# Gordon's sum rule for rotational absorption

**Student:** Neighbours twist a polar molecule and reshape its whole absorption spectrum. How can an integral over that spectrum ignore them?

**Lecturer:** Because it measures the response at the first instant, before their torques have acted. These are the premises.

1. The fluid is classical, in equilibrium and isotropic, with $N$ identical neutral molecules per unit volume.
2. Each molecule is a rigid body with a fixed dipole $\boldsymbol\mu$. It has principal moments of inertia $I_i$ and dipole components $\mu_i$ along the principal axes, $i=1,2,3$.
3. Intermolecular torques are finite and depend on positions and orientations, not on velocities.
4. The applied torque on a molecule is $\boldsymbol\mu\times\mathbf E$, where $\mathbf E$ is the uniform macroscopic field. There is no local-field correction.

For a weak field along the unit vector $\mathbf n$, the polarisation along $\mathbf n$ is

$$P(t)=\varepsilon_0\int_0^\infty \varphi(t')\,E(t-t')\,dt'.$$

With time factor $e^{-i\omega t}$ and $\varepsilon=\varepsilon'+i\varepsilon''$ as the relative permittivity,

$$\varepsilon(\omega)=1+\int_0^\infty\varphi(t)e^{i\omega t}dt,\qquad \varepsilon''(\omega)=\int_0^\infty \varphi(t)\sin\omega t\,dt .$$

The last premise is regularity: $\varphi$ is continuous and integrable for $t>0$, and $\omega\varepsilon''$ is absolutely integrable over $0<\omega<\infty$.

## Step 1: strike the dipoles

**Lecturer:** Apply a pulse $E(t)=K\delta(t)$, understood as a field $K/s$ lasting a time $s\to0$. The definition of $\varphi$ gives $P(t)=\varepsilon_0K\varphi(t)$ after the pulse.

**Student:** The molecules are already spinning. In the body frame, Euler's equations contain gyroscopic terms. You can't just drop them.

**Lecturer:** They are finite, and so are the intermolecular torques. Over the time $s$ each contributes an angular impulse proportional to $s$, which vanishes. The field torque grows as $1/s$, so its impulse survives:

$$\Delta\mathbf L=K\,\boldsymbol\mu\times\mathbf n .$$

The angular velocity stays finite, so the molecule turns through an angle that vanishes with $s$. Its inertia tensor $\mathsf I$ is therefore unchanged during the pulse, and

$$\Delta\boldsymbol\Omega=K\,\mathsf I^{-1}(\boldsymbol\mu\times\mathbf n).$$

**Student:** Then the polarisation has not changed either.

**Lecturer:** Correct. It was zero on average before the pulse, so $\varphi(0^+)=0$. What jumps is its rate of change. A rigid dipole obeys $\dot{\boldsymbol\mu}=\boldsymbol\Omega\times\boldsymbol\mu$, hence

$$\mathbf n\cdot\Delta\dot{\boldsymbol\mu}
=\mathbf n\cdot(\Delta\boldsymbol\Omega\times\boldsymbol\mu)
=\Delta\boldsymbol\Omega\cdot(\boldsymbol\mu\times\mathbf n)
=K\sum_i\frac{(\boldsymbol\mu\times\mathbf n)_i^2}{I_i}.$$

The second equality is the cyclic rule for the triple product. The third uses the principal axes, where $\mathsf I$ is diagonal.

## Step 2: average over orientations

**Student:** The molecules point in all directions, so $\mathbf n$ differs from one body frame to the next.

**Lecturer:** Isotropy makes $\mathbf n$ uniformly distributed in the body frame, so $\langle n_in_j\rangle=\delta_{ij}/3$. For the first component,

$$\langle(\mu_2n_3-\mu_3n_2)^2\rangle=\frac{\mu_2^2+\mu_3^2}{3}=\frac{\mu^2-\mu_1^2}{3},$$

because the cross term averages to zero. The other components follow by permuting indexes.

Before the pulse the mean of $\dot P$ was zero, since equilibrium is stationary. Multiplying the mean jump per molecule by $N$ gives $\dot P(0^+)=\varepsilon_0K\varphi'(0^+)$, so

$$\varphi'(0^+)=\frac{N}{3\varepsilon_0}\sum_i\frac{\mu^2-\mu_i^2}{I_i}.$$

Neither the temperature nor any intermolecular torque appears.

## Step 3: turn the initial slope into an integral

**Lecturer:** The expression for $\varepsilon''$ is a Fourier sine transform. Under the regularity premise it inverts to

$$\varphi(t)=\frac{2}{\pi}\int_0^\infty\varepsilon''(\omega)\sin\omega t\,d\omega .$$

Differentiate under the integral. This is allowed because the new integrand is bounded by $|\omega\varepsilon''|$, which is integrable. Letting $t\to0^+$,

$$\varphi'(0^+)=\frac{2}{\pi}\int_0^\infty\omega\,\varepsilon''(\omega)\,d\omega .$$

Combining this with Step 2 gives **Gordon's sum rule**:

$$\boxed{\;\int_0^\infty\omega\,\varepsilon''(\omega)\,d\omega=\frac{\pi N}{6\varepsilon_0}\sum_{i=1}^{3}\frac{\mu^2-\mu_i^2}{I_i}\;}$$

**Student:** I have a counterexample. Debye relaxation with strength $\Delta$ and time $\tau$ has $\varepsilon''=\Delta\,\omega\tau/(1+\omega^2\tau^2)$. Then $\omega\varepsilon''$ tends to $\Delta/\tau$ at high frequency, and the integral diverges.

**Lecturer:** Look at its response function, $\varphi(t)=(\Delta/\tau)e^{-t/\tau}$. It starts at $\Delta/\tau$, so the polarisation jumps during the pulse. Step 1 showed that dipoles with finite inertia cannot do that. The Debye form violates the premises, and its divergence does not contradict the rule.

## Step 4: the symmetric top

**Student:** For methyl fluoride, what does spin about the C–F axis contribute?

**Lecturer:** Treat the molecule as a rigid symmetric top with its dipole along the symmetry axis, axis 3. Then $\mu_1=\mu_2=0$, $\mu_3^2=\mu^2$ and $I_1=I_2=I_\perp$. The third term vanishes, because turning about the dipole does not move it. The other two are equal:

$$S\equiv\int_0^\infty\omega\,\varepsilon''\,d\omega=\frac{\pi N\mu^2}{3\varepsilon_0I_\perp}.$$

A linear molecule has the same result, with $I_\perp$ its moment of inertia $I$: the field exerts no torque about its axis, so there is no third term to include.

**Student:** I would like to see the temperature cancel in a calculation that contains it.

**Lecturer:** Take independent tops. The classical fluctuation–dissipation theorem gives

$$\varphi(t)=-\frac{N}{3\varepsilon_0k_BT}\frac{d}{dt}\langle\boldsymbol\mu(0)\cdot\boldsymbol\mu(t)\rangle,
\qquad
\varphi'(0^+)=\frac{N\langle|\dot{\boldsymbol\mu}|^2\rangle}{3\varepsilon_0k_BT},$$

where the second form uses stationarity. For a symmetric top, $\boldsymbol\Omega$ equals $\mathbf L/I_\perp$ plus a vector along the axis, so $\dot{\boldsymbol\mu}=\mathbf L\times\boldsymbol\mu/I_\perp$. If $\theta$ is the angle between $\mathbf L$ and the axis, equipartition gives

$$\langle L^2\sin^2\theta\rangle=\langle L_1^2+L_2^2\rangle=2I_\perp k_BT .$$

Thus $\langle|\dot{\boldsymbol\mu}|^2\rangle=2\mu^2k_BT/I_\perp$. The factor $k_BT$ cancels, and $\pi\varphi'(0^+)/2$ is again $S$. Hotter molecules turn faster, with $\langle|\dot{\boldsymbol\mu}|^2\rangle\propto T$, but the fluctuation–dissipation formula divides by $k_BT$.

## Numerical illustration

**Lecturer:** Use a model top with the composition of methyl fluoride. Its assumed dipole moment is 6 × 10⁻³⁰ C m. The assumed bond lengths are $r_F=$ 1.4 Å for C–F and $r_H=$ 1.1 Å for C–H, and all bond angles are assumed tetrahedral. The masses are 12 amu for C, 1.008 amu for H and 18.998 amu for F.

Put carbon at the origin and fluorine at $z=r_F$. The hydrogens lie at $z=-r_H/3$, at distance $\sqrt8\,r_H/3$ from the axis. About the transverse axis through carbon, their moment is

$$3m_H\frac{r_H^2}{9}+\frac32m_H\frac{8r_H^2}{9}=\frac53m_Hr_H^2 .$$

Adding fluorine and shifting to the centre of mass by the parallel-axis theorem,

$$I_\perp=m_Fr_F^2+\frac53m_Hr_H^2-\frac{(m_Fr_F-m_Hr_H)^2}{m_C+m_F+3m_H}.$$

This gives $I_\perp=$ 3.35 × 10⁻⁴⁶ kg m².

For an ideal gas at 300 K and 1000 Pa, $N=p/(k_BT)=$ 2.41 × 10²³ m⁻³. Therefore

$S=\pi N\mu^2/(3\varepsilon_0I_\perp)=$ 3.07 × 10²¹ s⁻², with $\omega$ in radians per second.

**Student:** But you needed a temperature after all.

**Lecturer:** To find the density. At fixed pressure, $N$ and hence $S$ vary as $1/T$. Seal the gas in a rigid container, so that $N$ is fixed, and heating leaves $S$ unchanged for this model.

How can heating change the spectrum and still leave $S$ unchanged? The plot shows $\omega\varepsilon''$ for independent model tops at 150 K, 300 K and 600 K, with $N$ held at 2.41 × 10²³ m⁻³. On heating, the peak moves to higher frequency and becomes lower and broader, while the area under the whole curve remains $S$.

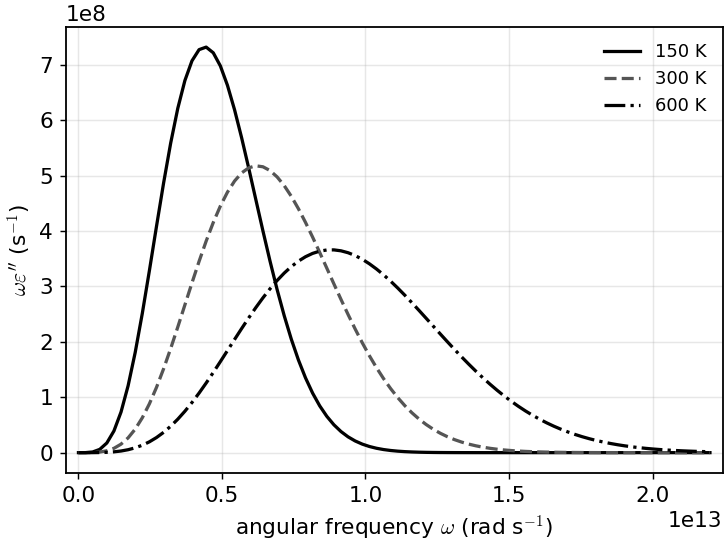

